## Minimum heating rate for a low-melting bond metal

**Premises and conventions.** A flat film of a low-melting metal B, such as Sn or In, lies on a barrier metal A. The two react in the solid state to a single compound A$_p$B$_q$, which grows as a uniform layer of thickness $x$. Reaction with A is the sole loss of B, the supply of A does not run out, and the film area stays fixed. The temperature $T$ is absolute and uniform through the stack. Below the melting temperature $T_m$ of B, growth obeys

$$\frac{d(x^2)}{dt}=k(T),\qquad k(T)=k_0\,e^{-Q/RT},$$

where $k_0>0$, $Q>0$ is the molar activation energy and $R$ is the gas constant. With this convention an isothermal layer that starts from zero obeys $x^2=kt$, without a factor 2. The growth law holds as long as B remains. Any B that is unreacted on arrival at $T_m$ melts there, and this is what "liquid survives" means.

### Problem 1. Compound thickness that uses up the metal

The film is deposited with thickness $h$. The molar volume of B is $v_B$, per mole of atoms, and that of the compound is $v_C$, per mole of formula units A$_p$B$_q$. Find the thickness $x_c$ at which all B is consumed, and the unreacted fraction $f$ of the film at a smaller thickness $x$.

**Solution.** Per unit area the film holds $h/v_B$ moles of B. A compound layer of thickness $x$ holds $x/v_C$ moles of formula units, hence $qx/v_C$ moles of B. Equating the two amounts gives

$$x_c=\frac{v_C}{q\,v_B}\,h .$$

The consumed fraction is the ratio of the two amounts, $x/x_c$. Therefore

$$f=1-\frac{x}{x_c}.$$

Here $h$ is the thickness before any reaction, so $x$ includes compound formed before heating.

### Problem 2. The threshold as an integral

The film carries no compound at the start and is heated as $T=T_0+\beta t$, with constant $\beta>0$ and $T_0<T_m$. Find the heating rate that separates survival from complete consumption.

**Solution.** Integration of the growth law over time, followed by the substitution $dt=dT/\beta$, gives the thickness on arrival at $T_m$, provided B has lasted that long:

$$x^2(T_m)=\frac{1}{\beta}\int_{T_0}^{T_m}k(T)\,dT .$$

Since $k>0$, the thickness rises throughout the ramp. If the right-hand side is below $x_c^2$, the thickness has stayed below $x_c$ at every earlier moment, and B remains. If it equals or exceeds $x_c^2$, the last B has gone at or before arrival. Liquid therefore survives if and only if $\beta>\beta_c$, with

$$\beta_c=\frac{1}{x_c^2}\int_{T_0}^{T_m}k(T)\,dT .$$

### Problem 3. Bounds on the integral

Enclose $I=\int_{T_0}^{T_m}k\,dT$ between two closed expressions.

**Solution.** Consider the function

$$G(T)=\frac{RT^2}{Q}\,k(T).$$

The Arrhenius law gives $dk/dT=kQ/(RT^2)$, so the product rule yields

$$\frac{dG}{dT}=k(T)\left(1+\frac{2RT}{Q}\right).$$

Integration from $T_0$ to $T_m$ gives

$$G(T_m)-G(T_0)=\int_{T_0}^{T_m}k(T)\left(1+\frac{2RT}{Q}\right)dT .$$

Inside the range of integration the bracket lies between 1 and $1+2RT_m/Q$. The right-hand side is therefore larger than $I$ and smaller than $(1+2RT_m/Q)\,I$. Hence

$$\frac{G(T_m)-G(T_0)}{1+2RT_m/Q}<I<G(T_m)-G(T_0).$$

### Problem 4. The closed form of the threshold

Show that for $Q\gg RT_m$ the threshold tends to

$$\beta_*=\frac{k(T_m)\,R\,T_m^2}{Q\,x_c^2},$$

and find on which side of $\beta_c$ this estimate lies.

**Solution.** By definition $\beta_*=G(T_m)/x_c^2$. Let $u=Q/(RT_m)$ and

$$g=\frac{G(T_0)}{G(T_m)}=\left(\frac{T_0}{T_m}\right)^2\exp\left[-u\left(\frac{T_m}{T_0}-1\right)\right].$$

Division of the bounds of Problem 3 by $x_c^2$ gives

$$\beta_*\,\frac{1-g}{1+2/u}<\beta_c<\beta_*(1-g).$$

Keep $T_0/T_m<1$ fixed and let $u$ grow. Then $g\to0$ and $2/u\to0$, so $\beta_c/\beta_*\to1$. This is the stated limit.

Since $g>0$, the upper bound also gives $\beta_c<\beta_*$ at every finite $u$. A ramp at $\beta_*$ or faster thus preserves liquid under the premises. A ramp between $\beta_c$ and $\beta_*$ preserves it too, while one at $\beta_c$ or slower does not.

The estimate can be read as a comparison of two times. Define the temperature interval $\theta=RT_m^2/Q$. The condition $\beta>\beta_*$ is then equivalent to

$$\frac{\theta}{\beta}<\frac{x_c^2}{k(T_m)}.$$

The left side is the time the ramp takes to cover $\theta$. The right side is the time in which growth at the constant rate $k(T_m)$ would consume the film.

### Problem 5. The part of the ramp that matters

Let $T_1=T_m-n\theta$ with $n>0$ and $T_1>T_0$. Bound the share $\sigma$ of the integral $I$ that comes from temperatures below $T_1$. Then find the rate needed above $T_1$ when the part below is heated at the slower rate $\beta_c/m$, with $m>1$.

**Solution.** The ratio of rate constants is

$$\frac{k(T)}{k(T_m)}=\exp\left[-\frac{Q}{R}\,\frac{T_m-T}{T\,T_m}\right].$$

For $T<T_m$, replacing $T\,T_m$ by the larger $T_m^2$ makes the exponent less negative. Hence

$$k(T)<k(T_m)\,e^{-(T_m-T)/\theta}.$$

Integration of this bound from $T_0$ to $T_1$ gives a value below $k(T_m)\,\theta\,e^{-n}=G(T_m)e^{-n}$. With the lower bound on $I$ from Problem 3,

$$\sigma<e^{-n}\,\frac{1+2/u}{1-g}.$$

For two heating rates, $\beta_1=\beta_c/m$ below $T_1$ and $\beta_2$ above it, the survival condition is

$$\frac{\sigma I}{\beta_1}+\frac{(1-\sigma)I}{\beta_2}<x_c^2 .$$

Insert $I=\beta_c x_c^2$ and divide by $x_c^2$:

$$m\sigma+(1-\sigma)\frac{\beta_c}{\beta_2}<1 .$$

If $m\sigma<1$, this means

$$\beta_2>\beta_c\,\frac{1-\sigma}{1-m\sigma}.$$

If $m\sigma\ge1$, no finite rate above $T_1$ saves the liquid.

### Problem 6. Existing compound, a soak and a required reserve

The film already carries compound of thickness $x_0$. The ramp is interrupted by a soak of duration $t_s$ at $T_s$, with $T_0<T_s<T_m$, and continues at the same rate $\beta$. At least the fraction $f$ of the deposited metal must be left at $T_m$, with $0<f<1$. Find the smallest permitted rate.

**Solution.** The growth law is additive in $x^2$, so

$$x^2(T_m)=x_0^2+k(T_s)\,t_s+\frac{I}{\beta}.$$

By Problem 1 the reserve requires $x(T_m)\le(1-f)x_c$. Solving for $\beta$ gives

$$\beta\ge\beta_f=\frac{I}{(1-f)^2x_c^2-x_0^2-k(T_s)\,t_s},$$

provided the denominator is positive. If it is zero or negative, no finite rate meets the requirement. The soak must therefore be shorter than

$$t_{\max}=\frac{(1-f)^2x_c^2-x_0^2}{k(T_s)},$$

and this quantity must itself be positive.

Without initial compound and without a soak, $\beta_f=\beta_c/(1-f)^2$. Solved for $f$, this gives the fraction left by a ramp with $\beta>\beta_c$:

$$f=1-\sqrt{\beta_c/\beta}.$$

### Problem 7. A rate constant known at another temperature

The rate constant $k_r$ is known at $T_r<T_m$. Express $\beta_*$ through it, and find how $\beta_*$ responds to a change of $Q$ at fixed $k_r$.

**Solution.** The Arrhenius law carries $k_r$ to the melting temperature:

$$k(T_m)=k_r\exp\left[\frac{Q}{R}\left(\frac1{T_r}-\frac1{T_m}\right)\right].$$

Therefore

$$\beta_*=\frac{k_r\,R\,T_m^2}{Q\,x_c^2}\exp\left[\frac{Q}{R}\left(\frac1{T_r}-\frac1{T_m}\right)\right].$$

The logarithmic derivative at fixed $k_r$ is

$$S=\frac{\partial\ln\beta_*}{\partial\ln Q}=\frac{Q}{R}\left(\frac1{T_r}-\frac1{T_m}\right)-1 .$$

The first term comes from the extrapolation of $k$, and the $-1$ comes from the narrowing of $\theta$. A larger $Q$ raises the estimate when $Q>RT_rT_m/(T_m-T_r)$ and lowers it when $Q$ is below that value.

### Problem 8. Tin on a nickel barrier

A model Sn film of deposited thickness 200 nm lies on a Ni barrier and is heated from 300 K. The model has these assumed parameters:

- the compound is Ni$_3$Sn$_4$, so $q=4$;
- the molar volumes are $v_B$ = 16 cm³/mol for Sn and $v_C$ = 76 cm³/mol for the compound;
- the melting temperature is $T_m$ = 500 K;
- the activation energy is $Q$ = 80 kJ/mol;
- the rate constant is $k_r$ = 12 nm²/s at $T_r$ = 450 K.

Find:

(a) the threshold for a film without initial compound;

(b) the fraction of Sn left after a ramp at 0.1 K/s;

(c) the rate needed in the last $3\theta$ when the earlier part is heated at $\beta_c/m$ with $m$ = 10;

(d) the smallest rate that leaves the fraction $f$ = 0.5 of the Sn when 30 nm of compound is present at the start and the ramp contains a soak of 900 s at 430 K.

**Solution.** (a) Problem 1 gives $x_c$ = 238 nm. Problem 7 gives $k(T_m)$ = 102 nm²/s. The ratio $u=Q/(RT_m)$ is 19.2, and the interval $\theta$ is 26.0 K. The closed form of Problem 4 then yields

$\beta_*$ = 0.0469 K/s.

For the threshold itself, the substitution $s=T/T_m$ turns the integral of Problem 2 into

$$\beta_c=\frac{k(T_m)\,T_m}{x_c^2}\int_{T_0/T_m}^{1}\exp\left[-u\left(\frac1s-1\right)\right]ds .$$

Numerical integration gives

$\beta_c$ = 0.0427 K/s.

The bounds of Problem 4 are 0.04248 K/s and 0.04690 K/s, and they enclose this value. The closed form lies above the threshold by 9.9 percent. Under the model's premises, Sn survives to its melting temperature for $\beta>\beta_c$ and is fully consumed otherwise.

At fixed $T_0$ and fixed growth parameters, $\beta_c$ varies as $1/h^2$, because $x_c$ is proportional to $h$. Problem 6 adds the rate $4\beta_c$ that leaves half of the Sn:

| Deposited Sn (nm) | $\beta_c$ (K/s) | Rate that leaves half (K/s) |
|---|---|---|
| 100 | 0.171 | 0.682 |
| 200 | 0.0427 | 0.171 |
| 400 | 0.0107 | 0.0427 |

The sensitivity of Problem 7 is $S$ = 1.14. At fixed $k_r$, a small relative increase of $Q$ thus raises $\beta_*$ by $S$ times that relative increase, to first order.

(b) The ramp at 0.1 K/s is faster than $\beta_c$. The formula $f=1-\sqrt{\beta_c/\beta}$ gives an unreacted fraction of 0.347, which corresponds to 69.4 nm of Sn.

The integration of the growth law in Problem 2, carried only as far as a temperature $T$ of the ramp, gives the unreacted fraction $1-x/x_c$ at that point. It is plotted up to $T_m$ for three heating rates, for the 200 nm film without initial compound, heated from 300 K with the model's growth parameters. At $\beta_c/4$ the Sn is gone before $T_m$, at $\beta_c$ the last of it goes on arrival, and at 0.1 K/s a fraction 0.347 is left to melt.

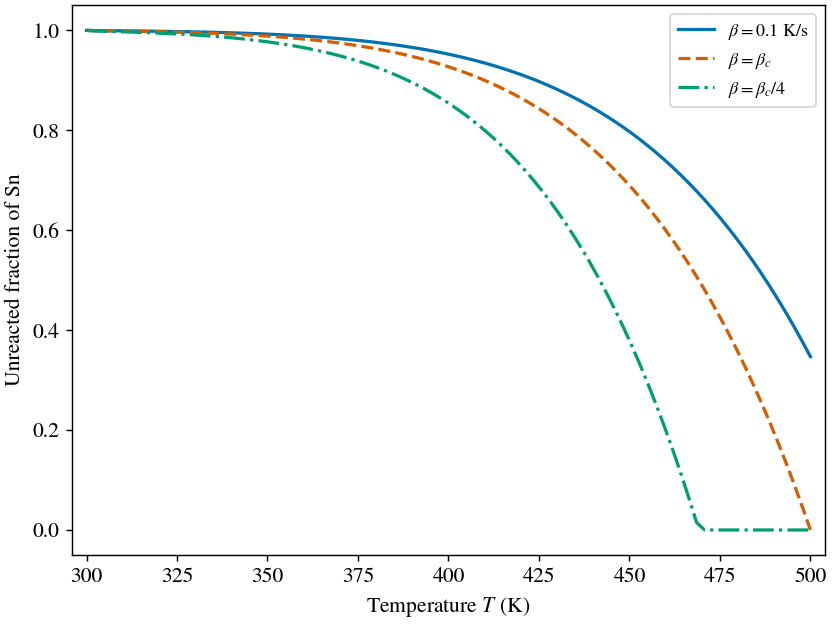

(c) The last $3\theta$ begin at $T_1$ = 422 K. Numerical integration gives the share $\sigma$ = 0.0207, below the bound 0.0550 from Problem 5. The product $m\sigma$ is 0.207, which is less than 1, so a finite rate suffices. The rate above $T_1$ must exceed

$\beta_2$ = 0.0527 K/s,

which is 1.23 times $\beta_c$.

(d) The Arrhenius law gives $k(T_s)$ = 4.44 nm²/s. The terms of the denominator in Problem 6 are:

- $(1-f)^2x_c^2$ = 1.41 × 10⁴ nm²;
- $x_0^2$ = 900 nm²;
- $k(T_s)\,t_s$ = 4000 nm².

The denominator is positive, and the soak is shorter than $t_{\max}$ = 2970 s. The smallest permitted rate is

$\beta_f$ = 0.261 K/s.

This is 6.13 times the threshold $\beta_c$ of part (a). The increase comes from the required reserve, the initial compound and the soak, each of which reduces the growth in $x^2$ that the ramp may add.